# Background rate passed by a two-photon coincidence window

## Model and conventions

I consider a model silicon photomultiplier receiver of $N$ microcells whose outputs feed one coincidence circuit. By a *photon* I mean one registered avalanche, whether it comes from background light or is a dark count, so the detection efficiency is already contained in the rates. I take each cell to deliver a Poisson stream of constant rate $r$, independent of the other cells. In this model a cell has no recovery time, no afterpulses and no cross-talk, and the circuit resolves any two distinct arrival times. By the superposition theorem for independent Poisson streams, the circuit sees a Poisson stream of total rate $R=Nr$.

The circuit obeys four rules.

1. A photon that finds the circuit idle opens a window of fixed length $w$.
2. The first further photon inside that window produces a trigger.
3. Photons inside the window neither extend it nor open another one, and a window gives at most one trigger.
4. The window runs its full length whether or not it has triggered. At its end the circuit is at once idle again.

The circuit is idle at $t=0$. I write

$$x=Rw,\qquad q=1-e^{-x},$$

so that $x$ is the mean number of photons in a fixed interval of length $w$. I want to show that the long-run trigger rate is

$$\lambda=\frac{R\,(1-e^{-Rw})}{1+Rw}=\frac{Rq}{1+x}. \tag{1}$$

In route A I define this rate as the number of triggers per unit time along a single long record. In route B I define it as the trigger probability per unit time, at a late instant, in an ensemble of identical receivers.

## Route A: counting cycles along one record

### Cutting the record into cycles

I use two properties of the Poisson stream. First, the number of photons in an interval of length $\ell$ has the distribution

$$p_m(\ell)=\frac{(R\ell)^m}{m!}\,e^{-R\ell},\qquad m=0,1,2,\dots \tag{2}$$

Second, the stream has the strong Markov property: after a stopping time, meaning an instant that can be recognised from the record up to that instant, it continues as a fresh Poisson stream independent of the past. The opening of a window is a stopping time. So is its closing, which follows a fixed time $w$ later.

I cut the record at every closing. Cycle $k$ then consists of an idle wait $I_k$ followed by one window, and its length is

$$T_k=I_k+w .$$

I attach to it a mark $B_k$, equal to 1 if its window triggers and 0 if it does not. The pair $(T_k,B_k)$ is fixed by the photons that arrive during cycle $k$. Every cycle begins with an idle circuit and a fresh stream, so the pairs are independent and identically distributed.

### Mean length and mean mark

The wait exceeds a time $\ell$ when no photon arrives during that time, which by (2) has probability $p_0(\ell)=e^{-R\ell}$. The mean of a non-negative variable is the integral of its survival probability, so

$$\langle I\rangle=\int_0^\infty e^{-R\ell}\,d\ell=\frac1R,\qquad \langle T\rangle=\frac1R+w=\frac{1+x}{R}. \tag{3}$$

The opening photon marks the start of the window and is not counted among the photons inside it. Since the stream is fresh at that instant, the number of further photons has the distribution $p_m(w)$. The window triggers if this number is at least one, which gives

$$\langle B\rangle=\sum_{m=1}^{\infty}\frac{x^m}{m!}\,e^{-x}=1-e^{-x}=q. \tag{4}$$

### From cycle means to a rate

Let $S_n=T_1+\dots+T_n$ be the time at which cycle $n$ ends, and let $C_n=B_1+\dots+B_n$ be the number of triggers up to then. At a time $t$ let $n=n(t)$ cycles be complete, so that $S_n\le t<S_{n+1}$. The unfinished cycle holds at most one trigger. The number $M(t)$ of triggers up to $t$ therefore lies between $C_n$ and $C_n+1$, and for $n\ge1$

$$\frac{C_n}{S_{n+1}}\le\frac{M(t)}{t}\le\frac{C_n+1}{S_n}. \tag{5}$$

Every cycle has a finite length with probability one, so $n(t)$ grows without bound as $t\to\infty$. The strong law of large numbers applies to independent, identically distributed terms with a finite mean. It gives $C_n/n\to\langle B\rangle$ and $S_n/n\to\langle T\rangle$ with probability one, and also $S_{n+1}/n\to\langle T\rangle$, because $(n+1)/n\to1$. Dividing the numerators and denominators in (5) by $n$, I find that both bounds have the same limit:

$$\lim_{t\to\infty}\frac{M(t)}{t}=\frac{\langle B\rangle}{\langle T\rangle}=\frac{R\,(1-e^{-Rw})}{1+Rw}. \tag{6}$$

This is (1). It is the product of the rate at which windows open, $1/\langle T\rangle=R/(1+x)$, and the probability $q$ that a window triggers.

I check the count by accounting for every photon. A cycle holds one opening photon and on average $q$ triggering photons. The photons that come after a trigger and are ignored number on average

$$\sum_{m=1}^{\infty}(m-1)\,p_m(w)=x-q .$$

The three kinds add up to $1+x$ photons per cycle, and dividing by $\langle T\rangle$ returns the input rate $R$.

## Route B: probability balance over the age of the window

### States and equations

Here I start from the local description of the stream. Whatever has happened before, a short interval $dt$ contains one photon with probability $R\,dt+o(dt)$ and more than one with probability $o(dt)$.

I call the time since a window opened its age $a$, with $0\le a\le w$. The ensemble is described by three quantities:

- $P(t)$, the probability that the circuit is idle;
- $u(a,t)\,da$, the probability that a window is open, has an age within $da$ of $a$, and has not yet triggered;
- $v(a,t)\,da$, the same for a window that has already triggered.

During $dt$ every open window grows older by $dt$. An untriggered window receives a photon with probability $R\,dt$ and then passes from $u$ to $v$ with its age unchanged, because the window does not extend. A triggered window is unaffected by photons. To first order in $dt$,

$$u(a+dt,t+dt)=(1-R\,dt)\,u(a,t),$$

$$v(a+dt,t+dt)=v(a,t)+R\,dt\;u(a,t).$$

These become the transport equations

$$\partial_t u+\partial_a u=-Ru,\qquad \partial_t v+\partial_a v=Ru. \tag{7}$$

The windows opened during $dt$ carry the probability $RP\,dt$, occupy an age interval of width $dt$, and are all untriggered. The boundary conditions are thus

$$u(0,t)=RP(t),\qquad v(0,t)=0. \tag{8}$$

The idle state loses probability to new windows and regains it from windows of both kinds that reach the age $w$:

$$\frac{dP}{dt}=-RP+u(w,t)+v(w,t). \tag{9}$$

Adding the two equations (7) and integrating over age shows that the probability of an open window changes at the rate $RP-u(w,t)-v(w,t)$. This cancels (9), so the total probability keeps its initial value:

$$P(t)+\int_0^w\big[u(a,t)+v(a,t)\big]\,da=1. \tag{10}$$

A trigger is a passage from $u$ to $v$. The trigger probability per unit time is the total flow between them,

$$J(t)=R\int_0^w u(a,t)\,da. \tag{11}$$

### The stationary solution

I set the time derivatives to zero and mark stationary values with the index s. The first of equations (7) becomes $du_s/da=-Ru_s$, and the second says that $u_s+v_s$ does not depend on age. With (8),

$$u_s(a)=RP_s\,e^{-Ra},\qquad v_s(a)=RP_s\,(1-e^{-Ra}).$$

Their sum is $RP_s$, so (9) is satisfied for any $P_s$. The normalisation (10) fixes it:

$$P_s+RP_s\,w=1,\qquad P_s=\frac1{1+x}. \tag{12}$$

The flow (11) is then

$$J_s=R^2P_s\int_0^w e^{-Ra}\,da=\frac{R\,(1-e^{-Rw})}{1+Rw}, \tag{13}$$

which is (1) again. In this route the denominator comes from the normalisation, and $1/(1+x)$ is the probability of finding the circuit idle.

### The ensemble reaches this solution

It remains to show that $J(t)$ tends to $J_s$ from the idle start, $P(0)=1$. I define $P(t)=0$ for $t<0$, which expresses that no window was opened before the start. Integrating (7) along the lines of constant $t-a$ gives

$$u(a,t)=RP(t-a)\,e^{-Ra},\qquad u(a,t)+v(a,t)=RP(t-a).$$

Equations (9) and (11) turn into

$$\frac{dP}{dt}=-RP(t)+RP(t-w),\qquad J(t)=R^2\int_0^w e^{-Ra}P(t-a)\,da. \tag{14}$$

With the integrating factor $e^{Rt}$ I obtain, for $t_0\le t\le t_0+w$,

$$P(t)=e^{-R(t-t_0)}P(t_0)+\int_{t_0}^{t}R\,e^{-R(t-t')}P(t'-w)\,dt'. \tag{15}$$

The weights on the right are non-negative and add up to one. Hence $P(t)$ is an average of values that $P$ took in the preceding interval $[t_0-w,t_0]$, and the single value $P(t_0)$ carries a weight of at least $e^{-x}=1-q$. If $P_-$ and $P_+$ are the smallest and largest values in that preceding interval, then

$$(1-q)P(t_0)+qP_-\le P(t)\le(1-q)P(t_0)+qP_+ .$$

The range of $P$ in each interval of length $w$ therefore lies inside the range in the interval before, and is at most $q$ times as wide. In the first interval, $[0,w]$, no window has yet closed, so $P=e^{-Rt}$ and the range has the width $q$. In the interval $[jw,(j+1)w]$ the width is at most $q^{j+1}$.

Since $q<1$, these nested ranges shrink to a point, and $P(t)$ has a limit. Taking that limit in (10), with $u+v=RP(t-a)$, identifies it as $P_s$. Thus $|P(t)-P_s|\le q^{j+1}$ for $t\ge jw$. The integral for $J$ in (14) reaches back by $w$, so for $t\ge jw$ it contains values of $P$ within $q^j$ of $P_s$, and

$$\left|\frac{J(t)}{J_s}-1\right|\le(1+x)\,q^{\,j}\qquad(t\ge jw,\ j\ge1). \tag{16}$$

This proves the convergence for every finite $x>0$.

I can also write the start-up explicitly:

$$P(t)=\sum_{0\le k\le t/w}\frac{[R(t-kw)]^k}{k!}\,e^{-R(t-kw)}. \tag{17}$$

The derivative of term $k$ is $-R$ times that term plus, for $k\ge1$, $R$ times term $k-1$ taken at $t-w$. The sum is continuous for $t>0$ and starts from $P(0)=1$, so it solves the first of equations (14). Inserting it in the second at $t=3w$ gives

$$J(3w)=Rx\left(e^{-3x}+\tfrac32\,x\,e^{-2x}+\tfrac16\,x^2e^{-x}\right). \tag{18}$$

## Limits and the receiver

### Low and high flux

Multiplying the series $q=x-x^2/2+x^3/6-\dots$ by $1/(1+x)=1-x+x^2-\dots$, for $x<1$, I get

$$\lambda=R^2w\left[1-\tfrac32x+\tfrac53x^2+O(x^3)\right]. \tag{19}$$

The rate tends to $R^2w$ at low flux. Of the first correction, $-x/2$ arises because a window with several further photons triggers once, and $-x$ because photons inside a window open no window of their own.

The inequalities $x-x^2/2\le q\le x$ and $(1-x/2)/(1+x)\ge1-3x/2$ hold for all $x\ge0$. They turn the expansion into bounds:

$$R^2w\left(1-\tfrac32x\right)\le\lambda\le R^2w. \tag{20}$$

At fixed $w$, the product $\lambda w=q\,x/(1+x)$ consists of two factors that both rise from 0 towards 1 with $x$. The trigger rate therefore rises monotonically with $R$ and saturates at $1/w$.

The number of triggers per photon, $\lambda/R=q/(1+x)$, has the derivative

$$\frac{d}{dx}\,\frac{1-e^{-x}}{1+x}=\frac{(2+x)e^{-x}-1}{(1+x)^2}.$$

Since $(2+x)e^{-x}$ falls monotonically from 2 to 0, there is a single maximum, at the positive root $x_*$ of $e^{x}=2+x$. I find $x_*=$ 1.146, where $\lambda/R=1/(2+x_*)=$ 0.318.

### Numbers for a 5 ns window

For the model receiver I assume $N=$ 1000 cells and an assumed rate per cell of $r=$ 2.0 × 10⁴ s⁻¹. The total rate is then $R=$ 2.00 × 10⁷ s⁻¹, and with $w=$ 5 ns I have $x=$ 0.100. The circuit is idle with probability 0.909, windows open at 1.82 × 10⁷ s⁻¹, and each triggers with probability 0.0952.

Equation (1) gives $\lambda=$ 1.73 × 10⁶ s⁻¹. The low-flux form $R^2w$ gives 2.00 × 10⁶ s⁻¹, which is higher by 15.6 %. At 15 ns after the start, (18) differs from the stationary rate by a fraction 2.5 × 10⁻⁵, within the bound of 9.5 × 10⁻⁴ set by (16).

For other total rates with the same window I obtain:

| $R$ (s⁻¹) | $x$ | $\lambda$ from (1) (s⁻¹) | $R^2w$ (s⁻¹) | $\lambda/R$ |
|---|---|---|---|---|
| 1.0 × 10⁶ | 0.0050 | 4960 | 5000 | 0.00496 |
| 1.0 × 10⁷ | 0.050 | 4.64 × 10⁵ | 5.00 × 10⁵ | 0.0464 |
| 1.0 × 10⁸ | 0.50 | 2.62 × 10⁷ | 5.00 × 10⁷ | 0.262 |
| 1.0 × 10⁹ | 5.0 | 1.66 × 10⁸ | 5.00 × 10⁹ | 0.166 |

The saturation rate is $1/w=$ 2.00 × 10⁸ s⁻¹, and the number of triggers per photon peaks at $R=$ 2.29 × 10⁸ s⁻¹.

If I allow a background trigger rate of $\lambda_0=$ 1.0 × 10⁵ s⁻¹, solving (1) gives a largest admissible total rate of 4.55 × 10⁶ s⁻¹. The low-flux estimate $\sqrt{\lambda_0/w}$ is 4.47 × 10⁶ s⁻¹. By the upper bound in (20), a total rate chosen from this estimate keeps the trigger rate within the allowance.

The total rate $R$ runs from 1.0 × 10⁶ to 1.0 × 10¹⁰ s⁻¹ in the plot, which compares the trigger rate (1) with its low-flux form $R^2w$ at fixed $w=$ 5 ns. At the level of the allowance $\lambda_0$ the two curves nearly coincide, which is why the estimate is so close. Around $x=1$ the full rate bends away and then levels off towards $1/w$, while $R^2w$ crosses that level at $x=1$ and keeps rising.

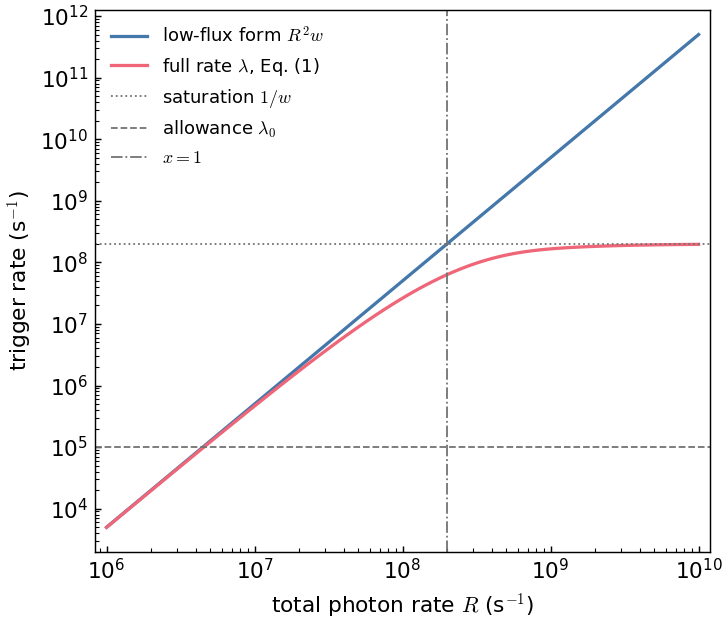

## What each route assumes

### Route A

Route A assumes that the record splits into independent, identically distributed cycles of finite mean length. Independence comes from the strong Markov property together with the circuit's return to the same idle state. The identical distribution comes from the constancy of $R$ and $w$.

The step from (5) to the ratio $\langle B\rangle/\langle T\rangle$ uses neither the shape of the distribution of $T_k$ nor independence between $T_k$ and $B_k$ within a cycle. The Poisson law (2) enters when the two means are evaluated in (3) and (4). No stationary ensemble is assumed. The conclusion is a time average that holds with probability one along a single record, and it makes no statement about the rate at a specified instant.

### Route B

Route B assumes that the state of the circuit, meaning idle, or open with a given age and trigger status, suffices to fix the probabilities of the next step. In the model this holds because photons arrive with a probability $R\,dt$ that does not depend on the past. The fixed window length enters as the position of the boundary at $a=w$.

Equations (7) to (11) were each obtained over one interval $dt$, so they remain valid with a prescribed time-dependent $R(t)$. I used the constancy of $R$ from the stationary solution onwards. That the ensemble becomes stationary is proved by (16). The conclusion is an ensemble rate at each instant, and it makes no statement about the average along an individual record.

The two definitions of the rate are linked by the mean count, $\langle M(t)\rangle=\int_0^tJ(t')\,dt'$. Windows do not overlap, so $M(t)\le1+t/w$, and $M(t)/t$ is bounded for $t\ge w$. By the bounded convergence theorem, $\langle M(t)\rangle/t$ tends to the limit (6). It also tends to $J_s$, because $J(t)$ does. The two definitions must therefore give the same number, as (6) and (13) do.

### Shared premise: the window runs its full length

To see what rule 4 contributes, I let the window close at the trigger. In route A the window is still open at age $a$ with probability $e^{-Ra}$, so its mean duration is $\int_0^we^{-Ra}\,da=q/R$. The mean cycle length becomes $(1+q)/R$, while the mean mark stays $q$. In route B the density $v$ disappears, the flow $J$ returns directly to the idle state, and the normalisation reads $P_s(1+q)=1$. Both routes give

$$\lambda_{\rm early}=\frac{Rq}{1+q}. \tag{21}$$

This has the same low-flux limit $R^2w$, but it approaches $R/2$ at high flux. It exceeds (1) by the factor $(1+x)/(1+q)$, which is 1.00 for the model receiver and 3.01 in the last row of the table. The denominator $1+Rw$ in (1) thus rests on rule 4.

### Shared premise: photons arrive singly

To see what the absence of cross-talk contributes, I let each primary avalanche carry a simultaneous companion with probability $\varepsilon$, independently of everything else. The circuit counts the companion as a further photon, and $R$ now denotes the rate of primaries.

In route A the cycle length is unchanged. A window fails to trigger when its opening avalanche has no companion and no other primary follows, which has probability $(1-\varepsilon)e^{-x}$. In route B the boundary values become $u(0,t)=(1-\varepsilon)RP$ and $v(0,t)=\varepsilon RP$, and the flow gains the prompt term $\varepsilon RP$. The sum $u+v$ is unchanged, and so is $P_s$. Both routes give

$$\lambda_\varepsilon=\frac{R\,[1-(1-\varepsilon)e^{-x}]}{1+x}=\frac{R\,[\varepsilon+(1-\varepsilon)q]}{1+x}. \tag{22}$$

For $\varepsilon>0$ this tends to $\varepsilon R$ at low flux, which is linear in $R$. For $\varepsilon<1/2$ the prompt part $\varepsilon$ and the accidental part $(1-\varepsilon)q$ are equal at $x=\ln[(1-\varepsilon)/(1-2\varepsilon)]$. With an assumed $\varepsilon=$ 0.05, this crossing lies at $R=$ 1.08 × 10⁷ s⁻¹, and the trigger rate of the model receiver rises by a factor of 1.48. The quadratic limit $R^2w$ thus rests on the premise that photons arrive singly.